\section*{Comments on the number of pure solids in a Gibbs minimum}

\subsection*{The statement and its terms}

\paragraph{1. On ``pure solid'' and ``rank''.}
Temperature $T$, pressure $P$ and the amount of every element are fixed. The candidates are a finite list of pure solids $s$ and one gas phase with species $j$. A pure solid is a phase of fixed composition; two grains of it count as one phase, while two polymorphs count as two solids. Column $\mathbf a_i$ of the formula matrix holds the numbers of atoms of each element in one formula unit of species $i$. Its entries are not negative, and no column is zero. With amounts $n_i\ge 0$ and element amounts $\mathbf b$, the balance is
\begin{equation}
\sum_s n_s\mathbf a_s+\sum_j n_j\mathbf a_j=\mathbf b .
\label{balance}
\end{equation}
The rank $C$ is taken over all candidates, gas species included. Rows that are linear combinations of others repeat conditions already imposed, so $C$ independent rows are kept and every $\mathbf a_i$ becomes a vector with $C$ entries. No column turns into zero by this: if its kept entries vanished, its deleted entries, being combinations of them, would vanish too.

\paragraph{2. On ``there is a minimum-$G$ state with at most \dots''.}
The claim has two parts.

(a) If some minimum-$G$ state contains gas, then some minimum-$G$ state contains gas and at most $C-1$ pure solids.

(b) If some minimum-$G$ state contains no gas, then some minimum-$G$ state contains no gas and at most $C$ pure solids.

Both parts speak of the existence of such a state. Comment 15 gives a minimum that has more solids than the bound, beside others that obey it.

\paragraph{3. On ``the minimum exists''.}
The Gibbs energy is
\begin{equation}
G=\sum_s \mu_s n_s+G_{\rm g}(n_{\rm gas}),
\label{G}
\end{equation}
where $\mu_s$ is the molar Gibbs energy of solid $s$ at the given $T$ and $P$. For an ideal gas,
\begin{equation}
G_{\rm g}=\sum_j n_j\left(g_j+RT\ln\frac{n_j}{N}\right),\qquad N=\sum_j n_j ,
\label{ideal}
\end{equation}
where $g_j$ is the molar Gibbs energy of pure gas $j$ at $T$ and $P$. Let $\mathbf b$ be such that at least one state satisfies \eqref{balance}. Each species contains some element, and the amount of that element limits the amount of the species. The allowed states therefore form a closed and bounded set. $G$ is continuous on it, also where the gas vanishes: with $x_j=n_j/N$ the logarithmic term is $RT\,N x_j\ln x_j$, and $x\ln x$ is bounded for $0\le x\le 1$, so the term goes to zero with $N$. A continuous function on a closed and bounded set attains its minimum. This minimum either contains gas or does not, so at least one of the parts (a) and (b) applies.

\subsection*{First derivation: moving along a flat direction}

\paragraph{4. On ``treat the gas as one more compound''.}
The composition of the gas is itself an unknown of the minimisation, yet it can be frozen for this argument. Take a minimum with gas amounts $n_j$ and $k$ solids present. Multiply all gas amounts by a common factor $\theta$. $G_{\rm g}$ is homogeneous of degree one,
\begin{equation}
G_{\rm g}(\theta n_{\rm gas})=\theta\,G_{\rm g}(n_{\rm gas}),
\label{hom}
\end{equation}
because the mole fractions in \eqref{ideal} do not change. The frozen gas thus behaves as a compound with the column
\begin{equation}
\mathbf g=\sum_j n_j\mathbf a_j
\label{gvec}
\end{equation}
and the Gibbs energy $G_{\rm g}$ per unit of $\theta$. Freezing the composition restricts the states that are compared. A minimum over all states is also a minimum over this smaller family, and any state of the family with the same $G$ is a minimum over all states.

\paragraph{5. On ``$G$ does not change''.}
Suppose $k\ge C$. The $k$ solid columns and $\mathbf g$ are then more than $C$ vectors in a space of dimension $C$, so there are numbers $v_s$ and $w$, not all zero, with
\begin{equation}
\sum_s v_s\mathbf a_s+w\,\mathbf g=0 .
\label{dep}
\end{equation}
Change the amounts to $n_s+t v_s$ and the gas factor to $\theta=1+tw$. The balance \eqref{balance} holds for every $t$, and
\begin{equation}
G(t)=G(0)+t\left(\sum_s v_s\mu_s+w\,G_{\rm g}\right).
\label{line}
\end{equation}
All phases in \eqref{dep} are present in positive amount, so small $t$ of either sign is allowed. If the bracket were not zero, one of the two signs would lower $G$ below its minimum. The bracket is zero, and $G$ is constant along the whole line as far as the amounts stay non-negative.

\paragraph{6. On ``until a phase disappears''.}
The phase that disappears must be a solid if part (a) is to follow. Reverse the signs of all $v_s$ and $w$, if necessary, so that $w\ge 0$, and let $t$ grow from zero. The gas then does not shrink. At least one $v_s$ is negative: otherwise \eqref{dep} would be a sum of non-negative vectors, at least one of them not zero, and could not vanish. The line therefore ends at
\begin{equation}
t^*=\min_{v_s<0}\frac{n_s}{-v_s},
\label{tstar}
\end{equation}
where at least one solid has run out, no new solid has appeared and the gas is still present. The new state has the same $G$, so it is again a minimum and the step can be repeated. Each step removes at least one solid, and the procedure stops at a state with at most $C-1$ solids and gas. This proves (a).

\paragraph{7. On ``the same without gas''.}
In a minimum without gas, suppose $k>C$ solids are present. Their columns are dependent, and \eqref{dep} to \eqref{tstar} hold with the gas terms left out. Again at least one $v_s$ is negative, since a sum of non-negative columns with non-negative weights, not all zero, cannot vanish. Solids are removed until at most $C$ remain, and no gas is created. This proves (b).

\paragraph{8. On the choice of sign.}
The subsystem Al--N shows what the sign decides. Let the candidates be Al and AlN as pure condensed phases, both counted as solids, and a gas of pure N$_2$. The rank is $C=2$. Take a model in which
\begin{equation}
\mu_{\rm AlN}=\mu_{\rm Al}+\tfrac12 g_{\rm N_2}
\label{aln}
\end{equation}
holds at the given $T$ and $P$. The state with 3 mol Al, 2 mol AlN and 1 mol N$_2$ is a minimum, since every allowed change is a multiple of the reaction in \eqref{aln}. It has two solids and gas, one solid more than $C-1$. Decomposing AlN leads to 5 mol Al and 2 mol N$_2$: one solid with gas. The opposite sign leads to 1 mol Al and 4 mol AlN: two solids without gas. The first end belongs to part (a), the second to part (b).

\paragraph{9. On whether the bounds can be lowered.}
Keep the element amounts of comment 8 and drop the equality \eqref{aln}. With $m$ mol AlN the balance gives $5-m$ mol Al and $(4-m)/2$ mol N$_2$, so
\begin{equation}
\frac{dG}{dm}=\mu_{\rm AlN}-\mu_{\rm Al}-\tfrac12 g_{\rm N_2}.
\label{slope}
\end{equation}
If this is negative, the single minimum lies at $m=4$, with two solids and no gas. If it is positive, the single minimum lies at $m=0$, with one solid and gas. Both bounds are attained for $C=2$ by minima that have no alternative, so neither can be lowered as a statement for every $C$.

\subsection*{Second derivation: counting equations after a small shift}

\paragraph{10. On ``number of equations against number of unknowns''.}
A count of equations proves nothing while the equations may be dependent. Small shifts of the Gibbs energies remove the coincidences, and a limit restores the original problem. The gas is taken as ideal. Species whose amount is zero in every allowed state are struck from the list first; this cannot raise the rank, and $C$ now denotes the rank of what remains.

Let $n^*$ be a minimum with gas amount $N^*>0$. For $\tau>0$ define
\begin{equation}
G_\tau=G+\sum_s\varepsilon_s n_s-\tau N,\qquad |\varepsilon_s|\le\frac{\tau^2}{RT},
\label{shift}
\end{equation}
and let $n^\tau$ be a minimum of $G_\tau$ with gas amount $N^\tau$. From $G_\tau(n^\tau)\le G_\tau(n^*)$ and $G(n^*)\le G(n^\tau)$ it follows that
\begin{equation}
\tau\,(N^*-N^\tau)\le\sum_s\varepsilon_s\,(n_s^*-n_s^\tau)\le\frac{\tau^2}{RT}\,B ,
\label{keep}
\end{equation}
where $B$ bounds $\sum_s|n_s-n_s'|$ for any two allowed states. Hence $N^\tau\ge N^*-B\tau/RT$, and for small $\tau$ the shifted minimum contains gas. The term $-\tau N$ has the task that the choice of sign had in comment 6.

\paragraph{11. On ``each species obeys $\mu=\sum\lambda a$''.}
This needs positive amounts. After the striking of species, each remaining one is positive in some allowed state, and the average of these states is an allowed state $n^\circ$ in which all are positive. Suppose a gas species $j$ were absent from $n^\tau$. On the way from $n^\tau$ to $n^\circ$, at the fraction $t$ of the path, its amount is $t\,n_j^\circ$, and its logarithmic term contributes a slope that tends to $-\infty$ as $t\to0$. The species already present contribute finite slopes. $G_\tau$ would fall, which contradicts the minimum. All gas species are therefore present in $n^\tau$.

Differentiation of \eqref{ideal} gives
\begin{equation}
\frac{\partial G_{\rm g}}{\partial n_j}=g_j+RT\ln x_j ,
\label{mu}
\end{equation}
because the derivatives of the logarithms add up to $1-\sum_i n_i/N=0$. Let $m_i$ be the derivative of $G_\tau$ with respect to the amount of a species $i$ that is present. For any numbers $v_i$ on the present species with $\sum_i v_i\mathbf a_i=0$, both signs of a small change along $v$ are allowed, so $\sum_i v_i m_i=0$. A vector orthogonal to the whole null space of a matrix lies in its row space. There is thus a vector $\boldsymbol\lambda$ of $C$ element potentials with $m_i=\boldsymbol\lambda\cdot\mathbf a_i$ for all present species:
\begin{equation}
\boldsymbol\lambda\cdot\mathbf a_s=\mu_s+\varepsilon_s ,
\label{solid}
\end{equation}
\begin{equation}
\sum_j\exp\frac{\boldsymbol\lambda\cdot\mathbf a_j-g_j+\tau}{RT}=1 .
\label{surface}
\end{equation}
Equation \eqref{surface} states that the mole fractions add up to one.

\paragraph{12. On ``the gas costs one degree of freedom''.}
The gradient of the left side of \eqref{surface} with respect to $\boldsymbol\lambda$ is $\sum_j x_j\mathbf a_j/RT$, a sum of non-negative, non-zero columns with positive weights. It is not zero, so by the implicit function theorem \eqref{surface} describes a smooth surface with $C-1$ local parameters.

Choose a set of $k\ge C$ solids. As $\boldsymbol\lambda$ runs over this surface, the $k$ numbers $\boldsymbol\lambda\cdot\mathbf a_s-\mu_s$ are smooth functions of $C-1<k$ parameters and fill a set of zero volume in $k$ dimensions. By \eqref{solid} these $k$ solids can coexist with gas in a minimum of $G_\tau$ only if their shifts $\varepsilon_s$ lie in that set. There are finitely many sets of solids, so the forbidden shifts have zero volume altogether, while the cube $|\varepsilon_s|\le\tau^2/RT$ has positive volume. For every $\tau$ there is a choice of shifts inside the cube for which $n^\tau$ has at most $C-1$ solids.

\paragraph{13. On ``now let the shift go to zero''.}
Take a sequence $\tau\to0$ with such shifts. The allowed states form a closed and bounded set, and there are finitely many sets of solids. A subsequence therefore has one fixed set of at most $C-1$ solids and converges to an allowed state $n$. On the bounded set $G_\tau$ tends uniformly to $G$, so $n$ is a minimum of $G$. In the limit a solid may vanish, but none can appear. By \eqref{keep} the gas amount of $n$ is at least $N^*>0$. This proves (a).

For (b), let a minimum without gas exist and remove the gas from the candidates. The minimum value of $G$ stays the same. Equation \eqref{solid} remains, with $\boldsymbol\lambda$ free in $C$ dimensions. For $k>C$ solids the vectors of allowed shifts form a set of dimension at most $C$, which has zero volume in $k$ dimensions. Suitable shifts and the same limit give a minimum without gas and with at most $C$ solids.

\subsection*{What each route assumes}

\paragraph{14. On the premises.}
Both routes use fixed $T$, $P$ and element amounts, a finite list of candidates, solids of fixed composition whose Gibbs energies are proportional to their amounts, and formula columns that are non-negative and not zero. Surface energies and solid solutions are outside these premises.

The first route asks of the gas that $G_{\rm g}$ be continuous and homogeneous of degree one. It uses neither the ideal-gas law nor a derivative with respect to a single gas amount, so it also covers a non-ideal gas with these two properties. It can be continued as long as the columns of the present phases are dependent, and so it ends at a state in which the solid columns and $\mathbf g$ are linearly independent. This is more than the count.

The second route uses the ideal-gas form \eqref{ideal}: the logarithm makes all gas species present, and \eqref{surface} follows from it. It also uses the implicit function theorem and the fact that a smooth image of fewer parameters has zero volume. In return it shows that for all shifts outside a set of zero volume, every gas-bearing minimum of the shifted problem obeys the bound.

\subsection*{Al--O--N--Cl at 1400 K}

\paragraph{15. On a minimum with too many solids.}
The columns of Al$_2$O$_3$, AlN, N$_2$ and Cl$_2$, with rows Al, O, N, Cl, have the determinant
\begin{equation}
\begin{vmatrix}2&1&0&0\\3&0&0&0\\0&1&2&0\\0&0&0&2\end{vmatrix}=-12 ,
\label{det}
\end{equation}
so $C=4$. With Al$_2$O$_3$ and AlN as the sole solid candidates, every state obeys the bound $C-1=3$. To make the bound act, the model adds two assumed compounds, $X=$ Al$_3$O$_3$N and $Y=$ Al$_5$O$_3$N$_3$, with the columns
\begin{equation}
\mathbf a_X=\mathbf a_{\rm Al_2O_3}+\mathbf a_{\rm AlN},\qquad
\mathbf a_Y=\mathbf a_{\rm Al_2O_3}+3\,\mathbf a_{\rm AlN},
\label{xy}
\end{equation}
and assumes that their Gibbs energies of formation from Al$_2$O$_3$ and AlN are zero. The model gas is an ideal mixture of Cl$_2$, AlCl$_3$ and N$_2$. For the reaction
\begin{equation}
\mathrm{AlN+\tfrac32\,Cl_2\to AlCl_3+\tfrac12\,N_2}
\label{reac}
\end{equation}
between pure species at the given $T$ and $P$, the Gibbs energy is assumed to fall by $D=$ 40 kJ/mol.

Let the system be made up from 1 mol Al$_2$O$_3$, 4 mol AlN, 1 mol $X$, 1 mol $Y$, 3 mol Cl$_2$ and 1 mol N$_2$. After $\xi$ mol of reaction \eqref{reac} the gas holds $3-\frac32\xi$ mol Cl$_2$, $\xi$ mol AlCl$_3$ and $1+\frac12\xi$ mol N$_2$, in total 4 mol for every $\xi$. The condition $dG/d\xi=0$ reads
\begin{equation}
\frac{\xi\,(1+\xi/2)^{1/2}}{(3-3\xi/2)^{3/2}}=K,\qquad K=e^{D/RT}.
\label{mass}
\end{equation}
The left side rises from zero to infinity for $0<\xi<2$, so there is one root. With $K=$ 31.1 it is $\xi=$ 1.872. Seven species and rank 4 leave three independent reactions: \eqref{reac} and the formation of $X$ and of $Y$. All three are balanced in Gibbs energy. Since \eqref{ideal} is convex by the log-sum inequality, the state is a minimum. It has four solids and gas, one solid more than $C-1$.

\paragraph{16. On removing the surplus.}
Splitting $X$ into Al$_2$O$_3$ and AlN leaves three solids and meets the bound. The columns are still dependent, and splitting $Y$ leaves two. Other choices of the solids to be removed end elsewhere. Counted in units of Al$_2$O$_3$ and AlN, the solids hold 3 mol of the first and $8-\xi$ mol of the second. Their ratio lies between 1, the value for $X$, and 3, the value for $Y$. A pair of solids can supply it if one member lies below and the other above, which admits four pairs:

\begin{center}
\begin{tabular}{lll}
Pair & First solid (mol) & Second solid (mol)\\
\hline
Al$_2$O$_3$, AlN & 3 & 6.13\\
Al$_2$O$_3$, $Y$ & 0.957 & 2.04\\
$X$, AlN & 3 & 3.13\\
$X$, $Y$ & 1.44 & 1.56
\end{tabular}
\end{center}

All four states have the same gas and the same $G$. In each of them the two solid columns and the gas column $\mathbf g=(\xi,0,2+\xi,6)$ mol are independent: chlorine occurs in the gas column alone, and the two solids differ in their ratio of N to O.

The amounts of the four solids on the way to the first pair of the table are plotted against the total amount of $X$ and $Y$ split, first $X$ and then $Y$, with $T=$ 1400 K, $D=$ 40 kJ/mol and the gas held at $\xi=$ 1.872. Four solids are present until $X$ runs out at 1 mol, where the bound $C-1=3$ is met. From there $Y$ shrinks in its turn, and at 2 mol only Al$_2$O$_3$ and AlN are left.

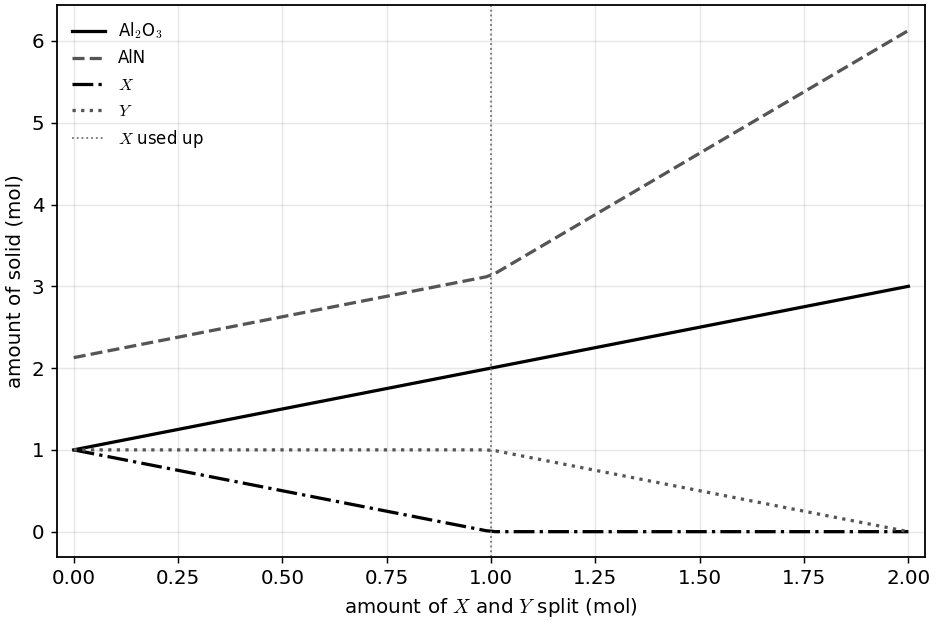

\paragraph{17. On which shifts are forbidden.}
By \eqref{solid} and \eqref{xy}, the four solids can coexist in the shifted problem only if
\begin{equation}
\varepsilon_X=\varepsilon_{\rm Al_2O_3}+\varepsilon_{\rm AlN},\qquad
\varepsilon_Y=\varepsilon_{\rm Al_2O_3}+3\,\varepsilon_{\rm AlN}.
\label{plane}
\end{equation}
This is a plane in the four-dimensional space of shifts and has zero volume there. If $X$ and $Y$ alone are raised, splitting them lowers $G$, and the pair Al$_2$O$_3$, AlN is selected. If both are lowered by the same amount $\eta>0$, the relation $Y=X+2\,\mathrm{AlN}$ stays balanced in Gibbs energy. The third and fourth pairs of the table then remain minima, and so do their mixtures, which contain AlN, $X$ and $Y$ together. Such a mixture has $C-1=3$ solids with dependent columns: it satisfies the count, and the first route can still reduce it to two solids.